# Where does the 1/8 in the Darwin term come from, and how large is the term for Li²⁺?

## Question

Suppose I smear an electron over a spherical shell of radius $\rho$. Averaging the potential energy $V$ over the shell adds $\frac{\rho^2}{6}\nabla^2V$ at second order in $\rho$, so the choice $\rho=\hbar/mc$ gives a coefficient $1/6$. The Darwin term has $1/8$:

$$H_{\mathrm D}=\frac{\hbar^2}{8m^2c^2}\nabla^2V .$$

Is there an operator in Dirac theory that plays the part of the displacement and fixes this coefficient? If it is the Zitterbewegung, how can it affect a state that contains positive energies alone? And what does the term come to for the 1s level of Li²⁺?

## Answer

The displacement is the odd part of the position operator, the part that connects positive with negative energies. In a positive-energy state its mean vanishes and its mean square does not, and the mean square fixes the $1/8$. The eight problems below derive this and apply it to Li²⁺.

**Conventions.** Units are SI, $m$ is the electron mass, and repeated indices are summed unless stated otherwise. The Hamiltonian is $H=H_0+V(\mathbf x)$, where $V$ is an electrostatic potential energy and

$$H_0=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2,\qquad 
\alpha_i=\begin{pmatrix}0&\sigma_i\\ \sigma_i&0\end{pmatrix},\qquad 
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

The $\sigma_i$ are the Pauli matrices, and $\alpha$ without an index is the fine-structure constant. The four matrices $\alpha_1,\alpha_2,\alpha_3,\beta$ anticommute with one another and square to 1, so $H_0^2=E^2$ with $E=\sqrt{m^2c^4+c^2p^2}$. We work in momentum space, where $x_i=i\hbar\,\partial_i$ and $\partial_i$ means $\partial/\partial p_i$. The symbol $\nabla$ is reserved for derivatives with respect to position.

The sign of the free energy and the projectors on its two values are

$$\Lambda=\frac{H_0}{E},\qquad P=\frac{1+\Lambda}{2},\qquad Q=\frac{1-\Lambda}{2},\qquad \Lambda^2=1 .$$

An operator is called *even* if it commutes with $\Lambda$ and *odd* if it anticommutes with $\Lambda$. A positive-energy state is one with $P\psi=\psi$.

### Problem 1. The odd part of the position

Split $\mathbf x=\mathbf X+\boldsymbol\xi$ into an even part $\mathbf X$ and an odd part $\boldsymbol\xi$, and find $\boldsymbol\xi$ as a matrix function of $\mathbf p$.

**Solution.** Since $\Lambda^2=1$, an operator $O$ is the sum of

$$O_{\text{even}}=\tfrac12(O+\Lambda O\Lambda)=POP+QOQ,$$

$$O_{\text{odd}}=\tfrac12(O-\Lambda O\Lambda)=POQ+QOP .$$

The product rule gives $\Lambda x_i\Lambda=x_i+i\hbar\,\Lambda\,\partial_i\Lambda$. The derivative acting on the wave function therefore cancels in the odd part, which is a plain matrix:

$$\xi_i=-\frac{i\hbar}{2}\,\Lambda\,\partial_i\Lambda . \tag{1}$$

Differentiating $\Lambda^2=1$ shows that $\partial_i\Lambda$ anticommutes with $\Lambda$. It follows that $\xi_i$ is Hermitian and odd.

To evaluate it, use $\partial_iE=c^2p_i/E$ and the anticommutation rules:

$$\partial_i\Lambda=\frac{c\,\alpha_i}{E}-\frac{c^2p_i}{E^2}\Lambda,\qquad 
\Lambda\alpha_i+\alpha_i\Lambda=\frac{2cp_i}{E}.$$

Inserting both into (1) gives

$$\xi_i=\frac{i\hbar c}{2E}\left(\alpha_i\Lambda-\frac{cp_i}{E}\right). \tag{2}$$

### Problem 2. The odd part is the Zitterbewegung

Find $\mathbf x(t)$ in the Heisenberg picture for a free electron, and its mean in a positive-energy state.

**Solution.** The velocity is $(i/\hbar)[H_0,x_i]=c\alpha_i$. Because $\Lambda$ commutes with $H_0$, the even part of the velocity is the velocity of the even part:

$$\frac{dX_i}{dt}=\frac c2(\alpha_i+\Lambda\alpha_i\Lambda)=\frac{c^2p_i}{E}\Lambda .$$

This commutes with $H_0$ and is constant in time. The odd part anticommutes with $H_0=E\Lambda$, so moving $e^{iH_0t/\hbar}$ through it reverses the sign of the exponent. Together,

$$\mathbf x(t)=\mathbf X(0)+\frac{c^2\mathbf p}{E}\Lambda\,t+\boldsymbol\xi(0)\,e^{-2iH_0t/\hbar}. \tag{3}$$

The even part moves uniformly. The odd part oscillates at the angular frequency $2E/\hbar$, and this oscillation is the Zitterbewegung. An odd operator obeys $P\boldsymbol\xi P=0$, so in a positive-energy state the last term of (3) has zero mean at every time. The mean position of such a state does not tremble.

### Problem 3. The second moments

Compute the symmetrised product $\frac12\{\xi_i,\xi_j\}$ and its limit at low momentum. Show that it contributes to the spread of $\mathbf x$ in a positive-energy state.

**Solution.** In the product of two factors (1), move one $\Lambda$ through a derivative of $\Lambda$. The resulting sign cancels that of $i^2$:

$$\xi_i\xi_j=\frac{\hbar^2}{4}\,\partial_i\Lambda\,\partial_j\Lambda .$$

Write $\Lambda=u_a\Gamma_a$, where $\Gamma_a$ runs over $\alpha_1,\alpha_2,\alpha_3,\beta$ and $u=(c\mathbf p,mc^2)/E$ is a Euclidean unit vector with four components. From $\{\Gamma_a,\Gamma_b\}=2\delta_{ab}$,

$$\tfrac12\{\partial_i\Lambda,\partial_j\Lambda\}=\partial_iu_a\,\partial_ju_a=\frac{c^2\delta_{ij}-\partial_iE\,\partial_jE}{E^2}.$$

Hence

$$\tfrac12\{\xi_i,\xi_j\}=\frac{\hbar^2c^2}{4E^2}\left(\delta_{ij}-\frac{c^2p_ip_j}{E^2}\right). \tag{4}$$

The right side is a multiple of the unit matrix. It is independent of the spin and of the sign of the energy, and it is a constant of the free motion.

For $p\ll mc$ we have $E\to mc^2$ and $\Lambda\to\beta$, so (2) and (4) become

$$\xi_i\to\frac{i\hbar}{2mc}\,\alpha_i\beta,\qquad 
\tfrac12\{\xi_i,\xi_j\}\to\frac{\hbar^2}{4m^2c^2}\,\delta_{ij}. \tag{5}$$

In this limit each component is traceless and squares to $\hbar^2/4m^2c^2$, so its eigenvalues are $\pm\hbar/2mc$. The three components add up to

$$\boldsymbol\xi^2=\frac{3\hbar^2}{4m^2c^2}.$$

Finally, the product of an even and an odd operator is odd, and the product of two odd operators is even. The cross terms therefore drop out between two projectors:

$$P\,x_ix_j\,P=P\,(X_iX_j+\xi_i\xi_j)\,P .$$

In a positive-energy state $\mathbf x$ and $\mathbf X$ have the same mean, but at low momentum the variance of each component of $\mathbf x$ exceeds that of $\mathbf X$ by $\hbar^2/4m^2c^2$. One factor $\xi$ leads into the negative-energy subspace and the second leads back. This is how the odd part acts on a state with no negative-energy content.

### Problem 4. The even part on two-component wave functions

Describe positive-energy states by a two-component function $\varphi(\mathbf p)$, and find how $\mathbf X$ and $\boldsymbol\xi$ act on them.

**Solution.** Define the $4\times2$ matrix

$$W(\mathbf p)=\sqrt{\frac{E+mc^2}{2E}}\begin{pmatrix}1\\[2pt] \dfrac{c\,\boldsymbol\sigma\cdot\mathbf p}{E+mc^2}\end{pmatrix}.$$

Using $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$, one finds $\Lambda W=W$ and $W^\dagger W=1$. Its two columns are thus an orthonormal basis of the positive-energy spinors, and $WW^\dagger=P$. A positive-energy state is $\psi=W\varphi$, with the same norm as $\varphi$.

Let $r_i=i\hbar\,\partial_i$ denote the position operator acting on $\varphi$. Then

$$x_iW\varphi=W\,r_i\varphi+i\hbar\,(\partial_iW)\varphi .$$

Projection with $P$ gives the action of $X_i$, and projection with $Q$ gives that of $\xi_i$:

$$X_iW\varphi=W(r_i+A_i)\varphi,\qquad A_i=i\hbar\,W^\dagger\partial_iW,\qquad \xi_iW=i\hbar\,Q\,\partial_iW . \tag{6}$$

The $2\times2$ matrix $A_i$ is Hermitian because $W^\dagger W=1$.

Through second order in $p/mc$, the upper block of $W$ is $1-p^2/8m^2c^2$ and the lower block is $\boldsymbol\sigma\cdot\mathbf p/2mc$. With $\sigma_j\sigma_i=\delta_{ij}+i\epsilon_{jik}\sigma_k$, the leading term of $A_i$ is

$$A_i=\frac{i\hbar}{4m^2c^2}\left[-p_i+(\boldsymbol\sigma\cdot\mathbf p)\sigma_i\right]=\frac{\hbar}{4m^2c^2}(\mathbf p\times\boldsymbol\sigma)_i . \tag{7}$$

The position $\mathbf x$ thus differs from $\mathbf r$ in two ways: by a spin-dependent even shift $\mathbf A$ of order $c^{-2}$, and by the odd displacement $\boldsymbol\xi$ of order $c^{-1}$.

### Problem 5. Averaging the potential

Find the operator that represents $P\,V(\mathbf X+\boldsymbol\xi)\,P$ on $\varphi$, through order $c^{-2}$. Take $V$ smooth and bounded, and count powers of $1/c$ with $m$, $V$ and $\varphi$ held fixed. The premise is that the momenta in $\varphi$ and the momentum transfers in $V$ are small compared with $mc$.

**Solution.** A Taylor expansion in $\boldsymbol\xi$ needs an ordering rule, since $\boldsymbol\xi$ depends on $\mathbf p$ and does not commute with $\mathbf X$. Fourier decomposition supplies the rule:

$$V(\mathbf x)=\int d^3q\;\tilde V(\mathbf q)\,e^{i\mathbf q\cdot\mathbf x/\hbar}.$$

Each exponential shifts the momentum from $\mathbf p$ to $\mathbf p+\mathbf q$. Between positive-energy states it also multiplies $\varphi$ by the overlap matrix

$$F=W^\dagger(\mathbf p+\mathbf q)\,W(\mathbf p).$$

Expand both factors about the midpoint $\bar{\mathbf p}=\mathbf p+\mathbf q/2$. The term linear in $\mathbf q$ is

$$\tfrac12q_i\left(\partial_iW^\dagger\,W-W^\dagger\partial_iW\right)=\frac{i}{\hbar}\,\mathbf q\cdot\mathbf A ,$$

and the quadratic term is

$$\tfrac18q_iq_j\left(\partial_i\partial_jW^\dagger\,W+W^\dagger\partial_i\partial_jW-2\,\partial_iW^\dagger\partial_jW\right)=-\tfrac12q_iq_j\,\partial_iW^\dagger\partial_jW .$$

The right sides follow from the first and second derivatives of $W^\dagger W=1$. Now insert $1=WW^\dagger+Q$ between the two factors of the last product and use (6):

$$\hbar^2\,\partial_iW^\dagger\partial_jW=A_iA_j+W^\dagger\xi_i\xi_jW .$$

The overlap is therefore

$$F=1+\frac i\hbar\,\mathbf q\cdot\mathbf A-\frac{q_iq_j}{2\hbar^2}\left(A_iA_j+W^\dagger\xi_i\xi_jW\right)+O(q^3), \tag{8}$$

with all matrices taken at $\bar{\mathbf p}$. There is no term linear in $\boldsymbol\xi$. Since $q_iq_j$ is symmetric, the quadratic term contains the symmetrised product (4).

Next count powers of $1/c$. The matrix $W$ depends on $\mathbf p/mc$, so the terms of third and higher order in $q$ carry at least $c^{-3}$. Its upper block is even in $1/c$ and its lower block is odd, so $F$ contains no odd power, and those terms are $O(c^{-4})$. By (7), $A_iA_j$ is also $O(c^{-4})$. Inserting (5) and (7), with $\mathbf q\times\bar{\mathbf p}=\mathbf q\times\mathbf p$, leaves

$$F=1+\frac{i\,\boldsymbol\sigma\cdot(\mathbf q\times\mathbf p)}{4m^2c^2}-\frac{q^2}{8m^2c^2}+O(c^{-4}).$$

Under the Fourier integral $i\mathbf q$ becomes $\hbar\nabla$ acting on $V$. The momentum $\mathbf p$ is the incoming one and stands to the right. The averaged potential is

$$V_{\text{av}}=V(\mathbf r)+\frac{\hbar}{4m^2c^2}\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)+\frac{\hbar^2}{8m^2c^2}\nabla^2V . \tag{9}$$

The second term is $\nabla V\cdot\mathbf A$, the spin-orbit coupling, and comes from the even shift. The third comes from the mean square of the odd part:

$$\boxed{H_{\mathrm D}=\frac12\left\langle\tfrac12\{\xi_i,\xi_j\}\right\rangle\nabla_i\nabla_jV=\frac{\hbar^2}{8m^2c^2}\nabla^2V} \tag{10}$$

The $1/8$ is the $1/2$ of a second-order expansion times the $1/4$ in (5). A shell with the same second moments has $\rho^2=3\hbar^2/4m^2c^2$, and with this radius $\rho^2/6$ equals the coefficient in (10).

### Problem 6. The Hamiltonian through order $c^{-2}$

The potential also couples positive to negative energies. Under the premises of Problem 5, show that this coupling adds nothing at order $c^{-2}$, and write down the two-component Hamiltonian.

**Solution.** Write an eigenvalue of $H$ as $mc^2+\varepsilon$, with $\varepsilon$ bounded as $c$ grows, and set $\psi_+=P\psi$ and $\psi_-=Q\psi$. The two projections of the Dirac equation are

$$(E-mc^2+PVP)\,\psi_++PVQ\,\psi_-=\varepsilon\,\psi_+ ,$$

$$(E+mc^2+\varepsilon-QVQ)\,\psi_-=QVP\,\psi_+ .$$

For one Fourier component of $V$, the coupling $QVP$ contains the factor

$$Q(\mathbf p+\mathbf q)\,W(\mathbf p)=-q_i\,Q\,\partial_iW+\dots=\frac i\hbar\,\mathbf q\cdot\boldsymbol\xi\,W+\dots$$

Its leading term is therefore $\boldsymbol\xi\cdot\nabla V$, of order $c^{-1}$. The operator multiplying $\psi_-$ in the second equation is bounded below by $2mc^2+\varepsilon-\sup|V|$, so its inverse is of order $c^{-2}$. Eliminating $\psi_-$ adds to the first equation a term with two couplings and one inverse, which is of order $c^{-4}$.

It remains to expand $E-mc^2=p^2/2m-p^4/8m^3c^2+O(c^{-4})$ and add (9):

$$H_{\text{eff}}=\frac{p^2}{2m}+V-\frac{p^4}{8m^3c^2}+\frac{\hbar}{4m^2c^2}\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)+\frac{\hbar^2}{8m^2c^2}\nabla^2V . \tag{11}$$

### Problem 7. Hydrogenic $ns$ levels

Take a fixed point nucleus, with $V=-K/r$ and $K=Ze^2/4\pi\varepsilon_0=Z\alpha\hbar c$, where $Z\alpha\ll1$. Find the first-order shift of an $ns$ level from each correction in (11). Compare the sum with the Dirac eigenvalue.

**Solution.** The Coulomb potential is singular, whereas (11) was derived for a smooth one. We apply (11) to

$$V_b=-\frac{K}{\sqrt{r^2+b^2}}$$

and let $b\to0$ in the first-order shifts. This order of limits is a premise, which the comparison with the Dirac eigenvalue will test. Differentiation gives

$$\nabla^2V_b=\frac{3Kb^2}{(r^2+b^2)^{5/2}} .$$

This function is positive, has a width proportional to $b$, and integrates over space to $4\pi K$ for every $b$. It therefore tends to $4\pi K\,\delta^3(\mathbf r)$.

With $a=\hbar^2/mK=\hbar/(Z\alpha mc)$, the Schrödinger $ns$ states have the well-known properties

$$\varepsilon_n=-\frac{(Z\alpha)^2mc^2}{2n^2},\qquad |\varphi_{ns}(r=0)|^2=\frac{1}{\pi n^3a^3},\qquad \left\langle\frac1{r^2}\right\rangle=\frac{2}{n^3a^2},$$

and the virial theorem gives $\langle V\rangle=2\varepsilon_n$.

*Darwin term.* The delta function picks out the density at the nucleus:

$$\boxed{\Delta_{\mathrm D}=\frac{\hbar^2}{8m^2c^2}\,\frac{4\pi K}{\pi n^3a^3}=\frac{(Z\alpha)^4mc^2}{2n^3}} \tag{12}$$

The shift is positive, so it weakens the binding. States with orbital angular momentum $l\ge1$ vanish at the origin and have no Darwin shift at this order.

*Spin-orbit term.* For a central potential, $\nabla V\times\mathbf p=r^{-1}(dV/dr)\,\mathbf L$ with $\mathbf L=\mathbf r\times\mathbf p$. Since $\mathbf L$ annihilates an $s$ state, the shift is zero for every $b$.

*Kinetic term.* The Schrödinger equation gives $p^2\varphi=2m(\varepsilon_n-V)\varphi$, and $\langle p^4\rangle$ is the squared norm of this function. Using $\langle V\rangle=2\varepsilon_n$ and $\langle V^2\rangle=2(Z\alpha)^4m^2c^4/n^3$,

$$\Delta_{\mathrm K}=-\frac{\langle V^2\rangle-3\varepsilon_n^2}{2mc^2}=-(Z\alpha)^4mc^2\left(\frac1{n^3}-\frac{3}{8n^4}\right). \tag{13}$$

The total shift of the level is the sum of (12) and (13):

$$\Delta_{\mathrm D}+\Delta_{\mathrm K}=-(Z\alpha)^4mc^2\left(\frac1{2n^3}-\frac3{8n^4}\right). \tag{14}$$

*Comparison.* For a point charge with $Z\alpha<1$, the Dirac eigenvalues with total angular momentum $j=1/2$ are

$$E_n^{\text{Dirac}}=mc^2\left[1+\frac{(Z\alpha)^2}{\nu^2}\right]^{-1/2},\qquad \nu=n-1+\sqrt{1-(Z\alpha)^2}. \tag{15}$$

Here $\nu=n-(Z\alpha)^2/2+\dots$, so

$$y\equiv\frac{(Z\alpha)^2}{\nu^2}=\frac{(Z\alpha)^2}{n^2}+\frac{(Z\alpha)^4}{n^3}+\dots$$

Inserting this in $(1+y)^{-1/2}=1-y/2+3y^2/8-\dots$ gives $mc^2+\varepsilon_n$ followed by the right side of (14). The two calculations agree at order $(Z\alpha)^4$ for every $n$.

### Problem 8. The 1s level of Li²⁺

Model Li²⁺ as one Dirac electron bound to an infinitely heavy point nucleus with $Z$ = 3. Check the low-momentum premise, evaluate the Darwin shift of the 1s level, and compare the total shift with (15). What would the coefficient $1/6$ have given?

**Solution.** In the 1s state $\langle p^2\rangle=\hbar^2/a^2$, so the root-mean-square momentum in units of $mc$ is $Z\alpha$ = 0.0219. The expansion parameter is its square, 4.79 × 10⁻⁴, which is small compared with 1.

The orbital length is $a$ = 17.6 pm. Each component of the odd displacement has magnitude $\hbar/2mc$ = 0.193 pm, and the root-mean-square length of the vector is $\sqrt3\,\hbar/2mc$ = 0.334 pm. The ratio of this length to $a$ is $\sqrt3\,Z\alpha/2$ = 0.0190.

The unperturbed energy is $\varepsilon_1$ = −122.45 eV. For $n=1$, formula (15) reduces to $mc^2\gamma$ with $\gamma=\sqrt{1-(Z\alpha)^2}$. Using $\gamma-1=-(Z\alpha)^2/(1+\gamma)$ twice, the Dirac shift from the Schrödinger level is

$$\Delta_{\text{Dirac}}=mc^2(\gamma-1)-\varepsilon_1=-\frac{(Z\alpha)^4mc^2}{2(1+\gamma)^2}.$$

With $(Z\alpha)^4mc^2$ = 117.37 meV, the contributions are:

| Contribution | In units of $(Z\alpha)^4mc^2$ | In meV |
|---|---|---|
| Darwin term, (12) | $+1/2$ | 58.686 |
| Spin-orbit term | $0$ | 0 |
| Kinetic term, (13) | $-5/8$ | −73.358 |
| Sum, (14) | $-1/8$ | −14.672 |
| Dirac shift | $-1/[2(1+\gamma)^2]$ | −14.675 |

The Dirac shift differs from the sum by −0.00352 meV. The next term in the expansion of $mc^2\gamma$ is $-(Z\alpha)^6mc^2/16$ = −0.00352 meV, which accounts for this difference to better than one part in a thousand.

The coefficient $1/6$ would multiply the Darwin shift by $4/3$. The total would then be $\left(\frac23-\frac58\right)(Z\alpha)^4mc^2=\frac1{24}(Z\alpha)^4mc^2$, or 4.89 meV, opposite in sign to the Dirac shift.

The comparison of the two coefficients with the Dirac shift extends to other point nuclei: the figure shows the total 1s shift against $Z$ in units of $(Z\alpha)^4mc^2$, in which the first-order totals are the constants $-1/8$ for the coefficient $1/8$ and $+1/24$ for the coefficient $1/6$. The Dirac shift tends to the first of these at small $Z$, is indistinguishable from it at $Z$ = 3, and falls below it as higher orders in $Z\alpha$ grow. The coefficient $1/6$ puts the level on the wrong side of the Schrödinger value for every $Z$.

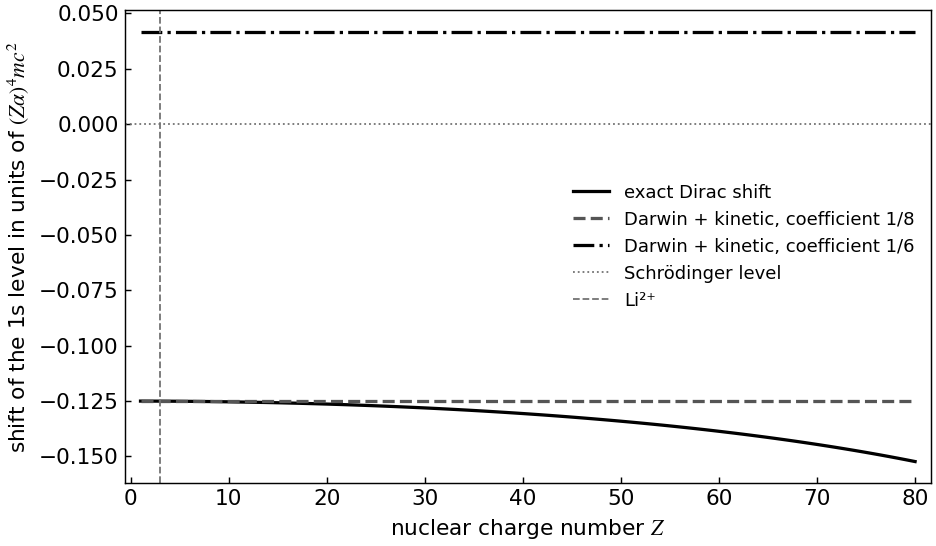

With the second moment $\hbar^2/4m^2c^2$ per component of the odd part of $\mathbf x$, the Darwin term raises the 1s level of Li²⁺ in this model by **58.7 meV**. Together with the kinetic term it leaves the level 14.7 meV below the Schrödinger value.